\section*{Free-energy scaling and the Gr\"uneisen ratio at a quantum critical point}

A system has a continuous phase transition at temperature $T=0$ and pressure $p=p_c$. Extensive quantities are taken per mole: $V$ is the volume, $S$ the entropy and $C=T(\partial S/\partial T)_p$ the heat capacity, and $R$ is the gas constant. The volume expansion coefficient is $\alpha=V^{-1}(\partial V/\partial T)_p$. The distance from the critical point is measured by
\begin{equation}
r=\frac{p-p_c}{p_0},\qquad t=\frac{T}{T_0},
\end{equation}
where $p_0$ and $T_0$ are fixed positive scales. Where $V$ stands as a prefactor it is given its value at the critical point, taken to be finite and nonzero. The subscript ``cr'' marks contributions of the singular part $f$ of the molar Gibbs free energy.

\subsection*{Problem 1. The Gr\"uneisen ratio}

Express $\Gamma=\alpha/C$ through derivatives of the entropy. Evaluate it for a system with a single energy scale $E(p)$, whose entropy is $S=\sigma(k_BT/E)$ with some differentiable function $\sigma$.

\paragraph{Solution.}
The molar Gibbs free energy has the differential $-S\,\mathrm{d}T+V\,\mathrm{d}p$. Equality of its mixed derivatives gives $(\partial V/\partial T)_p=-(\partial S/\partial p)_T$, so that
\begin{equation}\label{eq:gamma}
\alpha=-\frac1V\left(\frac{\partial S}{\partial p}\right)_T,\qquad
\Gamma=-\frac{1}{VT}\frac{(\partial S/\partial p)_T}{(\partial S/\partial T)_p}
=\frac{1}{VT}\left(\frac{\partial T}{\partial p}\right)_S .
\end{equation}
The last form follows from $\mathrm{d}S=0$. Thus $\Gamma$ has the unit mol/J and measures the relative temperature change under adiabatic compression.

For a single scale put $s=k_BT/E$. Then $C=s\sigma'(s)$ and $\partial S/\partial p=-s\sigma'(s)\,\mathrm{d}\ln E/\mathrm{d}p$. The function $\sigma$ cancels from the ratio:
\begin{equation}\label{eq:single}
\Gamma=\frac1V\frac{\mathrm{d}\ln E}{\mathrm{d}p}.
\end{equation}
This is independent of temperature, and it is finite wherever $E$ is differentiable and nonzero. A scale that vanishes as $|p-p_c|^\kappa$ gives $\Gamma=\kappa/[V(p-p_c)]$.

\subsection*{Problem 2. Scaling, the energy scale and the critical fan}

In $d$ dimensions a renormalisation step divides lengths by $b$ and imaginary times by $b^z$, and it replaces $r$ by $rb^{1/\nu}$; the exponents $\nu$ and $z$ are positive. Assume that $r$ and $t$ are the two relevant variables, and that $f$ has a finite limit when all irrelevant couplings are set to zero (hyperscaling). Find the scaling law of $f$. Deduce how the correlation length $\xi$, the characteristic excitation energy $\Delta$ at $T=0$ and the crossover temperature depend on $r$. Assume that, for $r\neq0$, $\xi$ and $\Delta$ stay finite and nonzero when the irrelevant couplings are set to zero.

\paragraph{Solution.}
The imaginary-time extent of the system is $\hbar/k_BT$. Dividing it by $b^z$ replaces $t$ by $tb^z$. The step also reduces the number of lattice cells by the factor $b^d$, while it preserves the singular part of the logarithm of the partition function. That part is proportional to the number of cells times $f/t$, so $f(r,t)/t=b^{-d}f(rb^{1/\nu},tb^z)/(tb^z)$, or
\begin{equation}\label{eq:f}
f(r,t)=b^{-(d+z)}f\bigl(rb^{1/\nu},\,tb^z\bigr).
\end{equation}

At $T=0$ a length obeys $\xi(r)=b\,\xi(rb^{1/\nu})$. An energy scales as an inverse time and obeys $\Delta(r)=b^{-z}\Delta(rb^{1/\nu})$. The choice $b=|r|^{-\nu}$ makes the arguments on the right equal to $\pm1$, whence
\begin{equation}
\xi\propto|r|^{-\nu},\qquad \Delta\propto|r|^{\nu z}.
\end{equation}

The choice $b=t^{-1/z}$ in Eq.~\eqref{eq:f} gives
\begin{equation}\label{eq:x}
f=t^{(d+z)/z}f(x,1),\qquad x=r\,t^{-1/(\nu z)}.
\end{equation}
Apart from a power of $t$, the free energy is a function of the single variable $x$. We place the crossover at $|x|=1$, that is, at
\begin{equation}\label{eq:fan}
T^*=T_0|r|^{\nu z}.
\end{equation}
The two branches of this curve bound the quantum critical fan $T>T^*$, which opens upwards from the critical point. Its boundaries have the same exponent as $\Delta$.

\subsection*{Problem 3. At the critical pressure}

Write the critical entropy in scaling form and find $C_{\rm cr}$, $\alpha_{\rm cr}$ and $\Gamma_{\rm cr}=\alpha_{\rm cr}/C_{\rm cr}$ at $r=0$.

\paragraph{Solution.}
Differentiating Eq.~\eqref{eq:f} with respect to temperature brings down a factor $b^z$, so $S_{\rm cr}=-\partial f/\partial T$ obeys
\begin{equation}\label{eq:S}
S_{\rm cr}(r,t)=b^{-d}S_{\rm cr}\bigl(rb^{1/\nu},\,tb^z\bigr).
\end{equation}
The two choices of $b$ made in Problem 2 give two equivalent forms,
\begin{equation}\label{eq:forms}
S_{\rm cr}=R\,t^{d/z}\,\Phi(x)=R\,|r|^{\nu d}\,\Psi_\pm(\theta),\qquad \theta=\frac{T}{T^*},
\end{equation}
with dimensionless scaling functions; the index $\pm$ is the sign of $r$. Apply $t\,\partial/\partial t$ and $\partial/\partial p=p_0^{-1}\partial/\partial r$ to the first form. Since $t\,\partial x/\partial t=-x/(\nu z)$,
\begin{equation}\label{eq:Calpha}
C_{\rm cr}=R\,t^{d/z}\left[\frac dz\,\Phi(x)-\frac{x\,\Phi'(x)}{\nu z}\right],\qquad
\alpha_{\rm cr}=-\frac{R}{Vp_0}\,t^{(d-1/\nu)/z}\,\Phi'(x).
\end{equation}
Assume that $\Phi$ and $\Phi'$ have finite, nonzero limits at $x=0$. At the critical pressure then
\begin{equation}\label{eq:crit}
C_{\rm cr}=\frac dz\,R\,\Phi(0)\,t^{d/z},\qquad
\alpha_{\rm cr}=-\frac{R\,\Phi'(0)}{Vp_0}\,t^{(d-1/\nu)/z},
\end{equation}
and their ratio is
\begin{equation}\label{eq:GT}
\Gamma_{\rm cr}(p_c,T)=-\frac zd\,\frac{\Phi'(0)}{\Phi(0)}\,\frac{1}{Vp_0}\left(\frac{T}{T_0}\right)^{-1/(\nu z)}.
\end{equation}
The ratio diverges as $T\to0$, because the pressure derivative supplies a factor $t^{-1/(\nu z)}$ that the heat capacity lacks. The dimension $d$ has dropped out of the exponent, which therefore measures $\nu z$. The amplitude contains the scales $p_0$ and $T_0$.

\subsection*{Problem 4. Outside the fan}

Find $\Gamma_{\rm cr}$ for $T\ll T^*$ in two cases: (a) $\Psi_\pm\simeq A_\pm\theta^{y_0}$ with $y_0>0$; (b) a gapped phase with $\Psi_\pm\simeq A_\pm\theta^{\mu}e^{-\delta/\theta}$ and $\delta>0$. Assume that $A_\pm\neq0$ and that these asymptotic forms may be differentiated.

\paragraph{Solution.}
The left side of Eq.~\eqref{eq:S} does not depend on $b$. Differentiating with respect to $b$ at $b=1$ gives
\begin{equation}
\frac r\nu\,\frac{\partial S_{\rm cr}}{\partial r}+z\,t\,\frac{\partial S_{\rm cr}}{\partial t}=d\,S_{\rm cr}.
\end{equation}
Here $r\,\partial S_{\rm cr}/\partial r=-V(p-p_c)\,\alpha_{\rm cr}$ for either sign of $r$, and $t\,\partial S_{\rm cr}/\partial t=C_{\rm cr}$. Division by $C_{\rm cr}$ yields
\begin{equation}\label{eq:euler}
V(p-p_c)\,\Gamma_{\rm cr}=\nu z-\nu d\,\frac{S_{\rm cr}}{C_{\rm cr}}.
\end{equation}

(a) Equation~\eqref{eq:forms} becomes
\begin{equation}
S_{\rm cr}\simeq R\,A_\pm\,|r|^{\nu(d-y_0z)}\,t^{y_0},
\end{equation}
so $C_{\rm cr}\simeq y_0S_{\rm cr}\propto T^{y_0}$. With $S_{\rm cr}/C_{\rm cr}\to1/y_0$, Eq.~\eqref{eq:euler} gives
\begin{equation}\label{eq:Gr}
\Gamma_{\rm cr}(p,T\to0)=-\frac{G}{V(p-p_c)},\qquad G=\frac{\nu\,(d-y_0z)}{y_0}.
\end{equation}
The amplitudes $A_\pm$ and the scales $p_0$ and $T_0$ have cancelled, and $G$ is fixed by exponents. Unless $y_0=d/z$, the ratio diverges as $p\to p_c$. If $G$ has the same sign in both phases, the low-temperature limit of $\Gamma_{\rm cr}$ changes sign across the transition.

(b) Now $C_{\rm cr}/S_{\rm cr}\simeq\mu+\delta/\theta$, which grows without bound as $\theta\to0$. The last term of Eq.~\eqref{eq:euler} vanishes in this limit, and
\begin{equation}
\Gamma_{\rm cr}(p,T\to0)=\frac{\nu z}{V(p-p_c)}.
\end{equation}
This is the limit $y_0\to\infty$ of Eq.~\eqref{eq:Gr}, in which $G\to-\nu z$. It also agrees with Eq.~\eqref{eq:single} when the gap $\delta\,k_BT^*$ in the exponential is taken as the single scale $E$.

\subsection*{Problem 5. A regular background}

Let the entropy of a metal be $S=\gamma(p)\,T+S_{\rm cr}$, with $\gamma(p)=\gamma_0-V\beta\,(p-p_c)$, where $\gamma_0>0$ and $\beta$ are constants. When does the total ratio $\Gamma=\alpha/C$ at $p_c$ follow Eq.~\eqref{eq:GT}? Show how the exponents and the background can be separated using readings at three temperatures $T_1$, $T_2=mT_1$ and $T_3=m^2T_1$, with $m>1$.

\paragraph{Solution.}
At $p_c$ the background adds $\gamma_0T$ to $C$ and, by Eq.~\eqref{eq:gamma}, $\beta T$ to $\alpha$. With Eq.~\eqref{eq:crit},
\begin{equation}\label{eq:total}
\frac CT=\gamma_0+c\,t^{k_C},\qquad \frac\alpha T=\beta+a\,t^{k_\alpha},
\end{equation}
where the exponents and amplitudes are
\begin{equation}\label{eq:k}
k_C=\frac dz-1,\qquad k_\alpha=k_C-\frac1{\nu z},\qquad
c=\frac dz\,\frac{R\,\Phi(0)}{T_0},\qquad a=-\frac{R\,\Phi'(0)}{Vp_0T_0}.
\end{equation}
For $d<z$ both exponents are negative. The critical terms then dominate both quantities as $T\to0$, and $\Gamma/\Gamma_{\rm cr}\to1$.

For $d>z$ we have $k_C>0$, and the background dominates the heat capacity. If $k_\alpha<0$, the critical term still dominates the expansion, and
\begin{equation}\label{eq:weak}
\Gamma\simeq\frac{a}{\gamma_0}\,t^{k_\alpha}\qquad(T\to0).
\end{equation}
This divergence is weaker than that of $\Gamma_{\rm cr}$, since $|k_\alpha|=1/(\nu z)-k_C$. In this case the backgrounds have to be subtracted before the exponent of the ratio is identified with $-1/(\nu z)$.

Both quantities in Eq.~\eqref{eq:total} have the form $Y=B+Dt^k$. For $k\neq0$ the three readings $Y_j$ are such that the differences $Y_j-B$ form a geometric progression with ratio $m^k$. Hence $Y_3-Y_2=m^k(Y_2-Y_1)$ and $(Y_1-B)(Y_3-B)=(Y_2-B)^2$, which give
\begin{equation}\label{eq:extract}
k=\frac{1}{\ln m}\,\ln\frac{Y_3-Y_2}{Y_2-Y_1},\qquad
B=\frac{Y_1Y_3-Y_2^2}{Y_1+Y_3-2Y_2}.
\end{equation}

\subsection*{Problem 6. A model metal}

A model metal in three dimensions has, for $r\ge0$, independent overdamped modes whose relaxation rates are proportional to $r+q^2$, with $q$ a dimensionless wave number. The temperature-dependent part of its critical free energy is defined as
\begin{equation}\label{eq:model}
f=-\frac{3\lambda RT_0}{\pi}\int_0^\infty\frac{\mathrm{d}w}{e^{w/t}-1}
\int_0^\infty\mathrm{d}q\;q^2\left[\arctan\frac{w}{r+q^2}-\frac{w}{q^2}\right].
\end{equation}
Here $w$ is an energy in units of $k_BT_0$, and $\lambda>0$ sets the number of modes. The subtraction of $w/q^2$ makes the $q$ integral converge. With a cutoff on $q$, the subtracted term is proportional to $T^2$ and independent of $r$, so it has the form of the background of Problem 5. Find the exponents, the function $\Phi$ and both limits of $\Gamma_{\rm cr}$.

\paragraph{Solution.}
The replacements $q\to bq$, $r\to b^2r$, $w\to b^2w$ and $t\to b^2t$ leave the bracket and the Bose factor unchanged, and they multiply $\mathrm{d}w\,q^2\,\mathrm{d}q$ by $b^5$. Equation~\eqref{eq:f} therefore holds with
\begin{equation}
d=3,\qquad z=2,\qquad \nu=\tfrac12 .
\end{equation}

Call the inner integral $J(w)$ and put $M=r+iw$, with all powers of $M$ on the principal branch. Then
\begin{equation}
\frac{\partial J}{\partial w}=\mathrm{Re}\int_0^\infty\left[\frac{q^2}{M+q^2}-1\right]\mathrm{d}q
=-\frac\pi2\,\mathrm{Re}\,M^{1/2}.
\end{equation}
Since $J(0)=0$, integration gives $J=-(\pi/3)\,\mathrm{Im}\,M^{3/2}$, and
\begin{equation}
f=\lambda RT_0\int_0^\infty\frac{\mathrm{Im}\,(r+iw)^{3/2}}{e^{w/t}-1}\,\mathrm{d}w .
\end{equation}
Differentiate with respect to $T$ and then substitute $w=tu$. The result is $S_{\rm cr}=R\,t^{3/2}\Phi(x)$ with $x=r/t$ and
\begin{equation}\label{eq:Phi}
\Phi(x)=-\lambda\int_0^\infty\frac{u\;\mathrm{Im}\,(x+iu)^{3/2}}{4\sinh^2(u/2)}\,\mathrm{d}u .
\end{equation}

The limits follow from the expansion $1/[4\sinh^2(u/2)]=\sum_{n\ge1}ne^{-nu}$, which gives
\begin{equation}
\int_0^\infty\frac{u^s\,\mathrm{d}u}{4\sinh^2(u/2)}=s!\;\zeta(s)\qquad(s>1).
\end{equation}
Here $\zeta$ is the Riemann zeta function and $s!$ is the factorial continued to real $s$, with $(3/2)!=3\sqrt\pi/4$ and $(5/2)!=15\sqrt\pi/8$. At $x=0$ we have $\mathrm{Im}\,(iu)^{3/2}=u^{3/2}/\sqrt2$, and the $x$ derivative of the same factor is $\frac32\,\mathrm{Im}\,(iu)^{1/2}=\frac32\,u^{1/2}/\sqrt2$. Therefore
\begin{equation}\label{eq:Phi0}
\Phi(0)=-\frac{15\sqrt\pi}{8\sqrt2}\,\zeta(3/2+1)\,\lambda,\qquad
\Phi'(0)=-\frac{9\sqrt\pi}{8\sqrt2}\,\zeta(3/2)\,\lambda,
\end{equation}
where the derivative is taken from the side $x>0$. Both values are finite and nonzero, as Problem 3 requires. The critical term lowers the heat capacity, $C_{\rm cr}\propto-T^{3/2}$, and raises the expansion, $\alpha_{\rm cr}\propto+T^{1/2}$. Equation~\eqref{eq:GT} becomes
\begin{equation}\label{eq:modelGT}
\Gamma_{\rm cr}(p_c,T)=-\frac25\,\frac{\zeta(3/2)}{\zeta(5/2)}\,\frac{1}{Vp_0}\,\frac{T_0}{T}.
\end{equation}

For $x\to\infty$ we use $\mathrm{Im}\,(x+iu)^{3/2}\simeq\frac32x^{1/2}u$ and $2!\,\zeta(2)=\pi^2/3$. Then $\Phi\simeq-\frac12\pi^2\lambda x^{1/2}$, and
\begin{equation}\label{eq:lowS}
S_{\rm cr}\simeq-\frac{\pi^2}{2}\,\lambda R\,r^{1/2}\,t .
\end{equation}
Thus $y_0=1$. Equation~\eqref{eq:Gr} gives $G=\frac12$ and $\Gamma_{\rm cr}\to-\frac12\,[V(p-p_c)]^{-1}$, which direct differentiation of Eq.~\eqref{eq:lowS} confirms.

\subsection*{Problem 7. Heat capacity and thermal expansion below 1 K}

Consider an experiment on heat capacity and thermal expansion below 1~K, designed to test a compound such as CeNi$_2$Ge$_2$ for a quantum critical point. Let the model metal of Problem 6, with the background of Problem 5, take the place of the sample. All its parameters are assumed, so the results belong to the model and are not properties of the compound:
\begin{center}
\begin{tabular}{ll}
$T_0=10$ K & $p_0=5$ GPa\\
$V=50$ cm$^3$/mol & $\lambda=0.1$\\
$\gamma_0=0.4$ J/(mol K$^2$) & $\beta=1.0 \times 10^{-6}$ K$^{-2}$
\end{tabular}
\end{center}
(a) Tabulate $C/T$, $\alpha/T$, $\Gamma$ and $\Gamma_{\rm cr}$ at $p_c$ for $T_1=0.05$~K and $m=4$. (b) Treat $C/T$ and $\alpha/T$ as readings, recover $d/z$ and $\nu z$, and predict $G$ for $y_0=1$. (c) Check the prediction at $p-p_c=0.5$~GPa.

\paragraph{Solution.}
(a) Equation~\eqref{eq:Phi0} gives $\Phi(0)=-0.315$ and $\Phi'(0)=-0.368$. From Eq.~\eqref{eq:k}, $c=-0.393$~J/(mol~K$^2$) and $a=1.23 \times 10^{-6}$~K$^{-2}$, with $k_C=\frac12$ and $k_\alpha=-\frac12$. Equations~\eqref{eq:total} and \eqref{eq:modelGT} then yield the following values.
\begin{center}
\begin{tabular}{ccccc}
$T$ & $C/T$ & $\alpha/T$ & $\Gamma$ & $\Gamma_{\rm cr}$\\
(K) & (J/(mol K$^2$)) & (K$^{-2}$) & (mol/kJ) & (mol/kJ)\\
\hline
$0.05$ & $0.3722$ & $1.832 \times 10^{-5}$ & $0.0492$ & $-0.623$\\
$0.20$ & $0.3444$ & $9.662 \times 10^{-6}$ & $0.0281$ & $-0.156$\\
$0.80$ & $0.2888$ & $5.331 \times 10^{-6}$ & $0.0185$ & $-0.0389$
\end{tabular}
\end{center}
The ratio $C/T$ falls with rising temperature and is still positive at 1~K, so the total heat capacity is positive throughout the range. The two Gr\"uneisen ratios have opposite signs because $C_{\rm cr}$ is negative.

On cooling from $T_3$ to $T_1$, $|\Gamma_{\rm cr}|$ grows by a factor of $16$, while $\Gamma$ grows by a factor of $2.67$. A power law through the two end values of $\Gamma$ has the exponent $-0.35$. This differs both from the limiting exponent $-\frac12$ of Eq.~\eqref{eq:weak} and from the critical exponent $-1$.

(b) Applied to the unrounded values of $C/T$, Eq.~\eqref{eq:extract} gives $k_C=0.500$ and the background $0.400$~J/(mol~K$^2$). Applied to $\alpha/T$, it gives $k_\alpha=-0.500$ and the background $1.00 \times 10^{-6}$~K$^{-2}$. By Eq.~\eqref{eq:k},
\begin{equation}
\frac dz=1+k_C=1.50,\qquad \nu z=\frac{1}{k_C-k_\alpha}=1.
\end{equation}
These two combinations and $y_0$ determine the coefficient in Eq.~\eqref{eq:Gr}. For $y_0=1$,
\begin{equation}
G=\nu z\left(\frac{d}{z\,y_0}-1\right)=0.500.
\end{equation}

(c) At the given pressure $r=0.10$, and Eq.~\eqref{eq:fan} puts the fan boundary at $T^*=1.0$~K. The predicted low-temperature limit is $\Gamma_{\rm cr}=-0.0200$~mol/kJ. At finite temperature, Eq.~\eqref{eq:Calpha} with the model's exponents gives
\begin{equation}
V(p-p_c)\,\Gamma_{\rm cr}=-\frac{x\,\Phi'(x)}{\frac32\,\Phi(x)-x\,\Phi'(x)},\qquad x=\frac{T^*}{T}.
\end{equation}
Numerical integration of Eq.~\eqref{eq:Phi} and of its derivative yields these values.
\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $x$ & $V(p-p_c)\,\Gamma_{\rm cr}$ & $\Gamma_{\rm cr}$ (mol/kJ)\\
\hline
$0.05$ & $20$ & $-0.498$ & $-0.0199$\\
$0.20$ & $5$ & $-0.470$ & $-0.0188$\\
$0.80$ & $1.25$ & $-0.338$ & $-0.0135$
\end{tabular}
\end{center}
The third column approaches $-G=-\frac12$ on cooling and lies within one per cent of it at $T_1$.

The background has to be subtracted here as well. Adding it to Eq.~\eqref{eq:lowS} gives the total ratio
\begin{equation}
\Gamma(p,T\to0)=\frac{\beta+\pi^2\lambda R/(4Vp_0T_0\,r^{1/2})}{\gamma(p)-\pi^2\lambda R\,r^{1/2}/(2T_0)},
\end{equation}
which equals $0.0147$~mol/kJ at this pressure and grows as $r^{-1/2}$ for $r\to0$. The critical ratio of the model diverges as $1/T$ at $p_c$ and as $1/(p-p_c)$ at $T\to0$, and the coefficient $G$ of the second law follows from $y_0$ and the two exponents read off at $p_c$.

Temperature carries the model from one law to the other, as the logarithmic plot of $-\Gamma_{\rm cr}$ shows for $p=p_c$ and for $p-p_c=0.05$ and 0.5~GPa, with the assumed $T_0$, $p_0$ and $V$. At $p_c$ the $1/T$ law holds throughout, and the other two curves approach it from below deep inside the fan, $T\gg T^*$. On cooling below $T^*$ they level off at $G/[V(p-p_c)]$, which is 0.0200~mol/kJ at 0.5~GPa and ten times as large at the smaller distance from $p_c$.

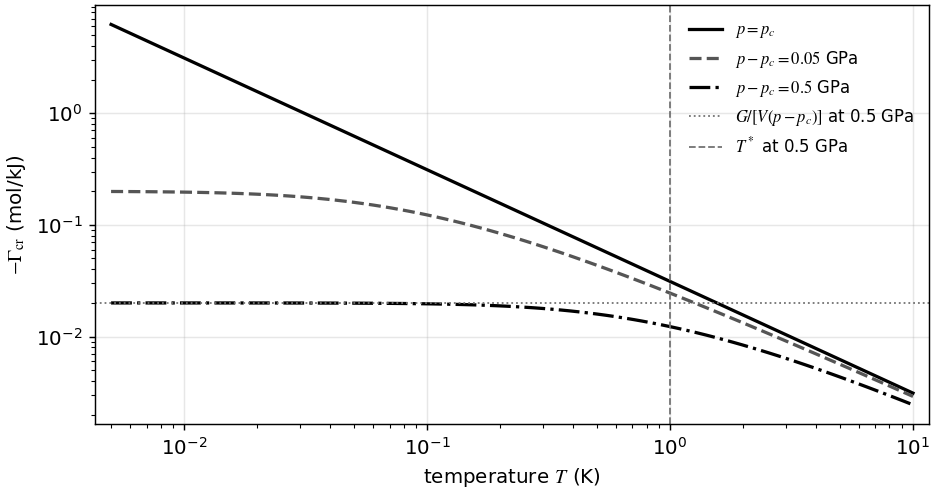

